# The Hughes–Eckart shift of 1s2p states beyond the non-relativistic limit

## Problem and premises

Two electrons of mass $m$ are bound to a nucleus of charge number $Z$ and mass $M$. The Hughes–Eckart result for the specific mass shift of the $1s2p$ terms is

$$E^{(0)}=\pm\frac{512}{6561}\,Z^2\,\frac{m}{M}\,E_{\rm h},\tag{1}$$

where $E_{\rm h}$ is the hartree. The upper sign belongs to the singlet and the lower sign to the triplet. Equation (1) assumes that the electrons are non-relativistic. Locate this assumption, derive the first correction that appears when it is dropped, and evaluate the correction for the lines $2\,{}^3S_1-2\,{}^3P_J$ of $^6\mathrm{Li}^+$ and $^7\mathrm{Li}^+$.

Use atomic units with Gaussian electrodynamics: $\hbar=m=e=1$ and $c=1/\alpha$. The expansion parameter is $x=Z\alpha$. Write $\mathbf n=\mathbf r/r$ and $\rho=Zr$, with $\mathbf r$ measured from the nucleus. The Pauli matrices are $\boldsymbol\sigma$, and the Dirac matrices are $\boldsymbol\alpha$ and $\beta$. Three premises define the model and are kept throughout.

1. The nucleus is a point charge without a magnetic moment. Its kinetic energy is treated in first-order perturbation theory, so the shifts are linear in $m/M$.
2. Each electron occupies an orbital of the unscreened potential $-Z/r$. The repulsion between the electrons leaves the orbitals unchanged, and its role is to select the $LS$-coupled states within a configuration.
3. The specific mass shift is the part of the nuclear kinetic energy that contains both electrons. The one-electron terms form the normal mass shift and are not included in the results.

## Question 1. Derive (1) and mark where the assumption enters

**Solution.** In the frame of zero total momentum the nucleus has the canonical momentum $-(\mathbf p_1+\mathbf p_2)$. Its kinetic energy $(\mathbf p_1+\mathbf p_2)^2/2M$ contains the two-electron term

$$H_{\rm sms}^{(0)}=\frac{\mathbf p_1\cdot\mathbf p_2}{M}.\tag{2}$$

Let $a$ be the $1s$ orbital and $b$ the excited orbital. The spatial function is $[a(1)b(2)\pm b(1)a(2)]/\sqrt2$, with the upper sign for the singlet, and

$$\langle\mathbf p_1\cdot\mathbf p_2\rangle=\langle a|\mathbf p|a\rangle\cdot\langle b|\mathbf p|b\rangle\pm|\langle b|\mathbf p|a\rangle|^2 .$$

The momentum is odd under inversion, so the first term vanishes. The second term vanishes too when $b$ has even parity, which gives zero for $1s\,ns$ and $1s\,nd$.

Write each radial function as $Z^{3/2}G(\rho)/\rho$. For $1s$ and $2p$,

$$G_a^0=2\rho\,e^{-\rho},\qquad G_b^0=\frac{\rho^2e^{-\rho/2}}{\sqrt{24}} .$$

Since $\mathbf p\,a=iZ\mathbf n\,a$, the matrix element is

$$\langle b|\mathbf p|a\rangle=iZP_0\,\langle Y_{1\mu}|\mathbf n|Y_{00}\rangle,\qquad P_0=\int_0^\infty G_a^0G_b^0\,d\rho=\frac{32}{27\sqrt6}.\tag{3}$$

The squared modulus of the angular vector is the same for the three values of $\mu$, and the three add up to $\langle\mathbf n^2\rangle=1$. Each is therefore $1/3$, and

$$E^{(0)}=\pm\frac KM,\qquad K=\frac{Z^2P_0^2}{3}=\frac{512}{6561}Z^2 .$$

This is (1). The limit $x\to0$ has been used in three places.

- **The operator.** In (2) the kinetic momentum of the nucleus was set equal to its canonical momentum. This omits the vector potential that the electron currents produce at the nucleus.
- **The orbitals.** The integral (3) was taken with Schrödinger functions, which have no small component.
- **The spin.** The state was factorised into a spatial part and a spin part. The orbitals $2p_{1/2}$ and $2p_{3/2}$ then share one radial integral, and the shift does not depend on $J$.

## Question 2. Find the operator that replaces (2)

**Solution.** In the Coulomb gauge and without retardation, a charge $q$ with velocity $\mathbf v$ produces the Darwin vector potential $q[\mathbf v+(\mathbf v\cdot\mathbf n)\mathbf n]/2cr$. A Dirac electron has $q=-1$ and $\mathbf v=c\boldsymbol\alpha$. The potential at the nucleus is thus

$$\mathbf A=-\sum_{i=1}^2\frac{\boldsymbol\alpha_i+(\boldsymbol\alpha_i\cdot\mathbf n_i)\mathbf n_i}{2r_i}.$$

The kinetic momentum of the nucleus is $-(\mathbf p_1+\mathbf p_2)-Z\mathbf A/c=-(\boldsymbol\Pi_1+\boldsymbol\Pi_2)$, where

$$\boldsymbol\Pi=\mathbf p-\mathbf D,\qquad \mathbf D=\frac{x}{2r}\,[\boldsymbol\alpha+(\boldsymbol\alpha\cdot\mathbf n)\mathbf n].\tag{4}$$

Squaring, dividing by $2M$ and keeping the two-electron term gives

$$H_{\rm sms}=\frac{\boldsymbol\Pi_1\cdot\boldsymbol\Pi_2}{M}.\tag{5}$$

The terms linear in $\mathbf D$ couple the current of one electron to the part of the nuclear motion caused by the other electron.

Both $\mathbf p$ and $\mathbf D$ are odd under the Dirac parity operation. All matrix elements of $\boldsymbol\Pi$ among orbitals of even parity therefore vanish. The mean value of (5) remains zero for $1s\,ns$ and $1s\,nd$, and in particular for $2\,{}^3S_1$. The whole correction to the line comes from the $2\,{}^3P_J$ level, and it requires the elements of $\mathbf p$ and $\mathbf D$ between $1s$ and $2p_j$.

## Question 3. Find the element of the momentum through relative order $x^2$

**Solution.** The orbitals are eigenfunctions of $H_D=c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2-Z/r$ with energy $c^2\varepsilon$. Write them as

$$\varphi=\frac{Z^{3/2}}{\rho}\begin{pmatrix}G\,\Omega\\-iF\,(\boldsymbol\sigma\cdot\mathbf n)\,\Omega\end{pmatrix},\qquad\int_0^\infty(G^2+F^2)\,d\rho=1 .$$

The spinor harmonic $\Omega$ obeys $\boldsymbol\sigma\cdot\mathbf L\,\Omega=s\,\Omega$, with $s=0$ for $1s$, $s=-2$ for $2p_{1/2}$ and $s=1$ for $2p_{3/2}$. With $\kappa=-(s+1)$ the radial equations are

$$x\Big(G'+\frac\kappa\rho G\Big)=\Big(1+\varepsilon+\frac{x^2}{\rho}\Big)F,\qquad x\Big(F'-\frac\kappa\rho F\Big)=\Big(1-\varepsilon-\frac{x^2}{\rho}\Big)G .$$

Define $\gamma=\sqrt{1-x^2}$, $\gamma_2=\sqrt{4-x^2}$ and $N=\sqrt{2(1+\gamma)}$, and label the $2p$ orbitals by $j$. Substitution verifies the following solutions, written without their normalising factors:

$$\varepsilon_a=\gamma,\qquad G_a=\rho^\gamma e^{-\rho},\qquad F_a=-\frac{x}{1+\gamma}\,G_a,$$

$$\varepsilon_{3/2}=\frac{\gamma_2}{2},\qquad G_{3/2}=\rho^{\gamma_2}e^{-\rho/2},\qquad F_{3/2}=-\frac{x}{2+\gamma_2}\,G_{3/2},$$

$$\varepsilon_{1/2}=\frac N2,\qquad G_{1/2}=\rho^\gamma e^{-\rho/N}\Big[\rho+\frac{N(N+1)(2-N)}{2}\Big],$$

$$F_{1/2}=-\frac{2x}{N(N+2)}\,\rho^\gamma e^{-\rho/N}\Big[\rho-\frac{N^2(N+1)}{2}\Big].$$

**Step 1: reduction to a radial integral.** The commutator $[H_D,\mathbf p]=iZ\mathbf n/r^2$ turns the element of $\mathbf p$ into an element of the Coulomb force divided by the energy difference. The large and small components share one angular factor, because $(\boldsymbol\sigma\cdot\mathbf n)^2=1$. With normalised functions,

$$\langle j|\mathbf p|a\rangle=iZP_j\,\langle\Omega_j|\mathbf n|\Omega_a\rangle,\qquad P_j=\frac1{w_j}\int_0^\infty\frac{G_aG_j+F_aF_j}{\rho^2}\,d\rho,\tag{6}$$

where $w_j=(\varepsilon_j-\varepsilon_a)/x^2$. For $x\to0$ the integral tends to $4/(9\sqrt6)$ and $w_j$ tends to $3/8$, so that $P_j\to P_0$.

**Step 2: the energy denominator.** Through order $x^4$,

$$\varepsilon_a=1-\frac{x^2}{2}-\frac{x^4}{8},\qquad\varepsilon_{1/2}=1-\frac{x^2}{8}-\frac{5x^4}{128},\qquad\varepsilon_{3/2}=1-\frac{x^2}{8}-\frac{x^4}{128}.\tag{7}$$

Hence $w_j=\tfrac38(1+x^2\delta_j)$ to first order in $x^2$, with $\delta_{1/2}=11/48$ and $\delta_{3/2}=5/16$.

**Step 3: the orbitals.** Put $G=G^0(1+x^2u)$ and $F=xG^0v$ to the order needed. The solutions above give

$$v_a=-\frac12,\qquad v_{3/2}=-\frac14,\qquad v_{1/2}=-\frac14\Big(1-\frac6\rho\Big).$$

Every average below has a normalised weight proportional to $\rho^ke^{-\lambda\rho}$. For such a weight,

$$\langle\rho^q\rangle=\frac{(k+q)!}{k!\,\lambda^q},\qquad\langle\ln\rho\rangle=\psi(k+1)-\ln\lambda,\tag{8}$$

where $\psi$ is the digamma function and $\psi(k+1)=\psi(k)+1/k$.

The dependence of $u$ on $\rho$ follows from $\gamma\simeq1-x^2/2$, $\gamma_2\simeq2-x^2/4$ and $N\simeq2-x^2/4$. Its constant part is fixed by normalisation, which requires $2\langle u\rangle+\langle v^2\rangle=0$ with the weight $(G^0)^2$. By (8), $\langle v^2\rangle$ is $1/4$ for $1s$ and $1/16$ for both $2p$ orbitals. Therefore

$$u_a=-\frac12[\ln\rho-\psi(3)+\ln2]-\frac18,\qquad u_{3/2}=-\frac14[\ln\rho-\psi(5)]-\frac1{32},$$

$$u_{1/2}=-\frac12[\ln\rho-\psi(5)]-\frac1{16}[\rho-5]+\frac34\Big[\frac1\rho-\frac14\Big]-\frac1{32}.$$

Each square bracket has zero mean in its own orbital.

**Step 4: the transition integral.** Inserting these expansions in (6) gives

$$P_j=P_0\,[1+x^2g_j+O(x^4)],\qquad g_j=\langle u_a+u_j+v_av_j\rangle_t-\delta_j .$$

The subscript $t$ denotes the weight $G_a^0G_b^0/\rho^2\propto\rho\,e^{-3\rho/2}$. For this weight (8) gives $\langle\rho\rangle_t=4/3$, $\langle1/\rho\rangle_t=3/2$ and $\langle\ln\rho\rangle_t=\psi(2)-\ln(3/2)$. The four contributions are:

| Term | $j=1/2$ | $j=3/2$ |
|---|---|---|
| $\langle u_a\rangle_t$ | $\frac18-\frac12\ln\frac43$ | $\frac18-\frac12\ln\frac43$ |
| $\langle u_j\rangle_t$ | $\frac{161}{96}+\frac12\ln\frac32$ | $\frac{23}{96}+\frac14\ln\frac32$ |
| $\langle v_av_j\rangle_t$ | $-1$ | $\frac18$ |
| $-\delta_j$ | $-\frac{11}{48}$ | $-\frac5{16}$ |

Their sums are

$$g_{1/2}=\frac{55}{96}+\frac12\ln\frac98,\qquad g_{3/2}=\frac{17}{96}+\frac14\ln\frac{27}{32}.\tag{9}$$

Numerically $g_{1/2}$ = 0.632 and $g_{3/2}$ = 0.135. Both are positive, so the Dirac orbitals increase the magnitude of the momentum element.

## Question 4. Find the element of the magnetic term

**Solution.** The matrix $\boldsymbol\alpha$ connects the large component of one orbital with the small component of the other. The two spin products that occur are

$$\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf n)=\mathbf n+i\,\mathbf n\times\boldsymbol\sigma,\qquad(\boldsymbol\sigma\cdot\mathbf n)\boldsymbol\sigma=\mathbf n-i\,\mathbf n\times\boldsymbol\sigma .$$

The first multiplies $-iG_jF_a$ and the second multiplies $iF_jG_a$. Adding the radial projection, as (4) prescribes, doubles $\mathbf n$ and leaves $\mathbf n\times\boldsymbol\sigma$ unchanged.

The commutation rule of a vector with $\mathbf L$ gives $i\,\mathbf n\times\boldsymbol\sigma=[\boldsymbol\sigma\cdot\mathbf L,\mathbf n]$. Between $\Omega_j$ and $\Omega_a$ this operator equals $s_j\mathbf n$, since $s_a=0$. The element of $\mathbf D$ thus has the same angular factor as (6):

$$\langle j|\mathbf D|a\rangle=iZQ_j\,\langle\Omega_j|\mathbf n|\Omega_a\rangle,\qquad Q_j=\frac x2\int_0^\infty\frac{(2-s_j)F_jG_a-(2+s_j)G_jF_a}{\rho}\,d\rho.\tag{10}$$

Each term contains one small component, so $Q_j$ starts at order $x^2$:

$$Q_j=x^2P_0\,d_j+O(x^4),\qquad d_j=\frac12\Big\langle\frac{(2-s_j)v_j-(2+s_j)v_a}{\rho}\Big\rangle .$$

The weight is now $G_a^0G_b^0\propto\rho^3e^{-3\rho/2}$, for which $\langle1/\rho\rangle=1/2$ and $\langle1/\rho^2\rangle=3/8$. Hence

$$d_{1/2}=-\frac12\Big(\frac12-6\cdot\frac38\Big)=\frac78,\qquad d_{3/2}=\frac12\Big(-\frac14+\frac32\Big)\frac12=\frac5{16}.\tag{11}$$

The magnetic term is of the same order as the orbital correction (9), and both must be kept. The element of $\boldsymbol\Pi$ equals the non-relativistic element of $\mathbf p$ multiplied by the real factor

$$t_j=\frac{P_j-Q_j}{P_0}=1+x^2f_j+O(x^4),\qquad f_j=g_j-d_j,$$

$$f_{1/2}=-\frac{29}{96}+\frac12\ln\frac98,\qquad f_{3/2}=-\frac{13}{96}+\frac14\ln\frac{27}{32}.\tag{12}$$

The same counting places two other terms at relative order $x^4$. The product $\mathbf D_1\cdot\mathbf D_2$ in (5) contains two factors $Q_j$. Retardation makes the kernel of $\mathbf A$ depend on $\omega r/c=xw_j\rho$, where $\omega=Z^2w_j$ is the $1s$–$2p_j$ frequency. The real part of that kernel, which determines the level shift, is even in $\omega$, so it changes $Q_j$ by a fraction of order $x^2$.

## Question 5. Obtain the shift of each fine-structure level

**Solution.** Let $\mu$ label the two $1s$ states and $\nu$ the six $2p$ states. A state of the configuration is a combination of the twelve Slater determinants formed from one state of each set. The direct term of (5) vanishes by parity. The exchange term is $X/M$, with

$$X_{\mu\nu,\mu'\nu'}=-\langle\mu|\boldsymbol\Pi|\nu'\rangle\cdot\langle\nu|\boldsymbol\Pi|\mu'\rangle .$$

For $x\to0$ this matrix becomes $X_0$, which by Question 1 has the eigenvalue $+K$ on the singlet and $-K$ on the triplet. For finite $x$, each of the two $2p$ indices brings one factor $t_j$. Thus

$$X=TX_0T,\qquad T=1+x^2\hat f+O(x^4),$$

where $\hat f$ acts on the $2p$ electron and has the eigenvalues $f_j$. Since $\boldsymbol\sigma\cdot\mathbf L$ has the eigenvalues $-2$ and $1$ on the same subspaces,

$$\hat f=\frac{f_{1/2}+2f_{3/2}}{3}+\frac{f_{3/2}-f_{1/2}}{3}\,\boldsymbol\sigma\cdot\mathbf L .$$

An $LS$-coupled state is an eigenvector of $X_0$. The mean value of $X$ in it is therefore $\pm K(1+2x^2\langle\hat f\rangle)$ through order $x^2$.

In the singlet the mean value of $\boldsymbol\sigma\cdot\mathbf L$ is zero. Within the triplet the operator $\boldsymbol\sigma$ of either electron has the same matrix elements as the total spin $\mathbf S$, so

$$\langle\boldsymbol\sigma\cdot\mathbf L\rangle=\langle\mathbf S\cdot\mathbf L\rangle=\tfrac12[J(J+1)-4].$$

This is $-2$, $-1$ and $1$ for $J=0$, $1$ and $2$. With the units restored, the corrected result is

$$\boxed{E=\pm\frac{512}{6561}\,Z^2\,\frac mM\,E_{\rm h}\,\big[1+C\,(Z\alpha)^2+O((Z\alpha)^4)\big]}\tag{13}$$

where $C=2\langle\hat f\rangle$ takes the following values.

| Level | Coefficient | Value |
|---|---|---|
| $2\,{}^3P_0$ | $C_0=-\frac{29}{48}+\ln\frac98$ | −0.486 |
| $2\,{}^3P_1$ | $C_1=\frac13(2C_0+C_2)$ | −0.443 |
| $2\,{}^3P_2$ | $C_2=-\frac{13}{48}+\frac12\ln\frac{27}{32}$ | −0.356 |
| $2\,{}^1P_1$ | $C_{\rm s}=\frac13(C_0+2C_2)$ | −0.399 |

All four coefficients are negative, because $d_j>g_j$ for both values of $j$. The correction reduces the magnitude of the shift. Dirac orbitals combined with the uncorrected operator (2) would give $2g_j$ in place of $2f_j$, and hence a correction of the opposite sign.

The curves that include the magnetic term fall below zero and spread apart with $J$ as $Z$ grows, whereas those for the Dirac orbitals alone rise above zero. They show the relative correction $E/E^{(0)}-1$ of the $2\,{}^3P_J$ levels through order $x^2=(Z\alpha)^2$, which is $C_Jx^2$ with the operator (5), and $2g_{1/2}x^2$ for $J=0$ or $2g_{3/2}x^2$ for $J=2$ with the operator (2). The ratio does not depend on the nuclear mass, and the vertical line marks $\mathrm{Li}^+$ at $Z$ = 3.

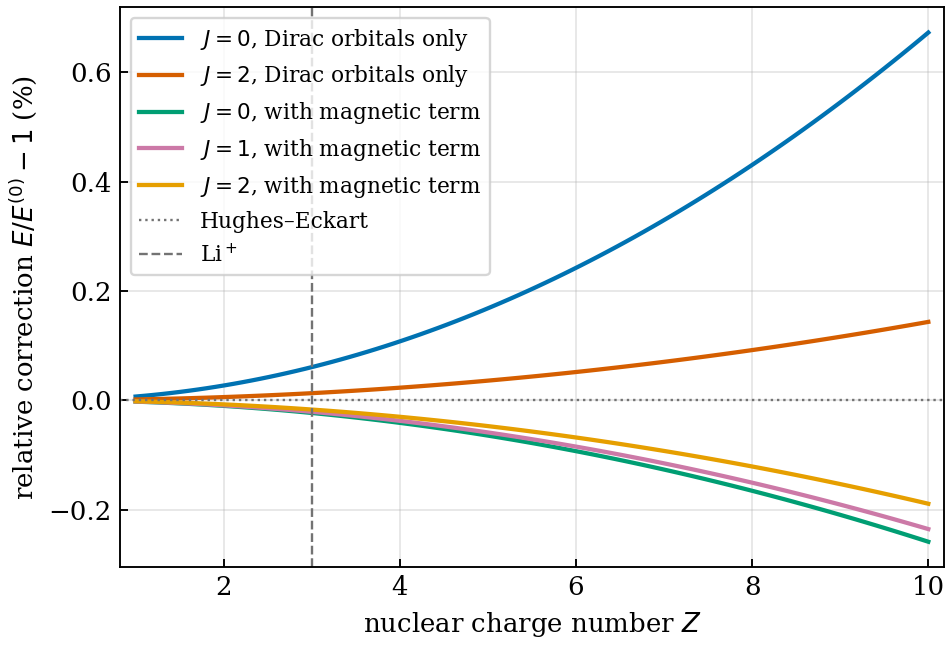

## Question 6. Check the $LS$ coupling and the truncation for $Z=3$

**Solution.** The configuration has one level with $J=0$ and one with $J=2$, so these states are fixed by their angular momentum. The two levels with $J=1$ are mixed by the $2p$ fine structure. By (7) its interval is $\Delta=Z^2x^2/32$, and apart from a constant it acts as $(\Delta/3)\,\boldsymbol\sigma\cdot\mathbf L$.

In the $J=1$ subspace, $\boldsymbol\sigma\cdot\mathbf L$ has the diagonal elements $-1$ and $0$ and the eigenvalues $-2$ and $1$. Its determinant is $-2$, so its off-diagonal element has the modulus $\sqrt2$.

The repulsion separates singlet and triplet by $2E_{\rm x}$. With $\rho_<$ and $\rho_>$ the smaller and the larger of the two radii, the exchange integral is

$$E_{\rm x}=\frac Z3\iint G_a^0(\rho_1)G_b^0(\rho_1)\,\frac{\rho_<}{\rho_>^2}\,G_a^0(\rho_2)G_b^0(\rho_2)\,d\rho_1\,d\rho_2=\frac{112}{6561}Z .$$

First-order perturbation theory gives the mixing angle

$$\theta=\frac{\sqrt2\,\Delta}{6E_{\rm x}},$$

which is 6.20 × 10⁻⁴ for $Z=3$.

The term of order $x^2$ in $X$ is $x^2(\hat fX_0+X_0\hat f)$. It has no element between singlet and triplet, because their eigenvalues of $X_0$ are opposite. The mixing therefore multiplies the shift by $\cos2\theta\simeq1-2\theta^2$. Here $2\theta^2$ = 7.70 × 10⁻⁷, whereas $x^2|C_1|$ = 2.12 × 10⁻⁴. The mixing term is less than one per cent of the correction in (13).

For $J=0$ and $J=2$ the state is also an eigenvector of $T$, and the mean value of (5) is $-Kt_j^2/M$ with $j=1/2$ and $j=3/2$ respectively. Numerical integration of (6) and (10) with the unexpanded orbitals gives $(t_j^2-1)/x^2$ = −0.4865 and −0.3558. The coefficients of the expansion are $C_0$ = −0.4864 and $C_2$ = −0.3558. Each pair agrees to better than one per cent.

## Question 7. Evaluate the correction for the two lithium ions

**Solution.** Take $Z=3$ and the given atomic masses 6.015123 amu and 7.016003 amu. Take each nuclear mass as the atomic mass minus three electron masses. Then $m/M_6$ = 9.123 × 10⁻⁵, $m/M_7$ = 7.821 × 10⁻⁵ and $x^2$ = 4.793 × 10⁻⁴.

Equation (1) shifts the $2\,{}^3P$ term by $E^{(0)}/h$ = −421.6 GHz in $^6\mathrm{Li}^+$ and by −361.4 GHz in $^7\mathrm{Li}^+$, where $h$ is Planck's constant. The $2\,{}^3S_1$ level is not shifted.

Define the line frequency as $[E(2\,{}^3P_J)-E(2\,{}^3S_1)]/h$, and the isotope shift as the frequency in $^7\mathrm{Li}^+$ minus that in $^6\mathrm{Li}^+$. By (13), the specific part of the isotope shift is

$$S_J=S^{(0)}(1+C_Jx^2),\qquad S^{(0)}=K\Big(\frac m{M_6}-\frac m{M_7}\Big)\frac{E_{\rm h}}{h}.$$

The non-relativistic value is $S^{(0)}$ = 60.15 GHz for all three lines. The relativistic corrections to the levels and to the isotope shift are:

| $J$ | $C_Jx^2$ | Level in $^6\mathrm{Li}^+$ (MHz) | Level in $^7\mathrm{Li}^+$ (MHz) | $S_J-S^{(0)}$ (MHz) |
|---|---|---|---|---|
| 0 | −2.33 × 10⁻⁴ | 98.3 | 84.2 | −14.0 |
| 1 | −2.12 × 10⁻⁴ | 89.5 | 76.7 | −12.8 |
| 2 | −1.71 × 10⁻⁴ | 71.9 | 61.6 | −10.3 |

Each level is raised, and it is raised more in the lighter isotope, so the isotope shift decreases. For $J=0$ the decrease is the net result of 36.4 MHz from the Dirac orbitals and −50.5 MHz from the magnetic term. For $J=2$ the two parts are 7.76 MHz and −18.0 MHz.

The correction also makes the specific shift depend on $J$, which the spin-independent operator (2) with Schrödinger orbitals does not do. From the coefficients of (13),

$$S_2-S_0=\Big(\frac13+\frac12\ln\frac23\Big)x^2S^{(0)},\qquad S_2-S_1=2\,(S_1-S_0).$$

The intervals are $S_1-S_0$ = 1.26 MHz and $S_2-S_1$ = 2.51 MHz, with the sum 3.77 MHz.

These numbers belong to the model of premises 1 to 3: they are the two-electron recoil terms linear in $m/M$, for unscreened orbitals, through relative order $(Z\alpha)^2$. Within that model, dropping the non-relativistic assumption lowers the specific isotope shift of the three lines by fractions between 1.71 × 10⁻⁴ and 2.33 × 10⁻⁴.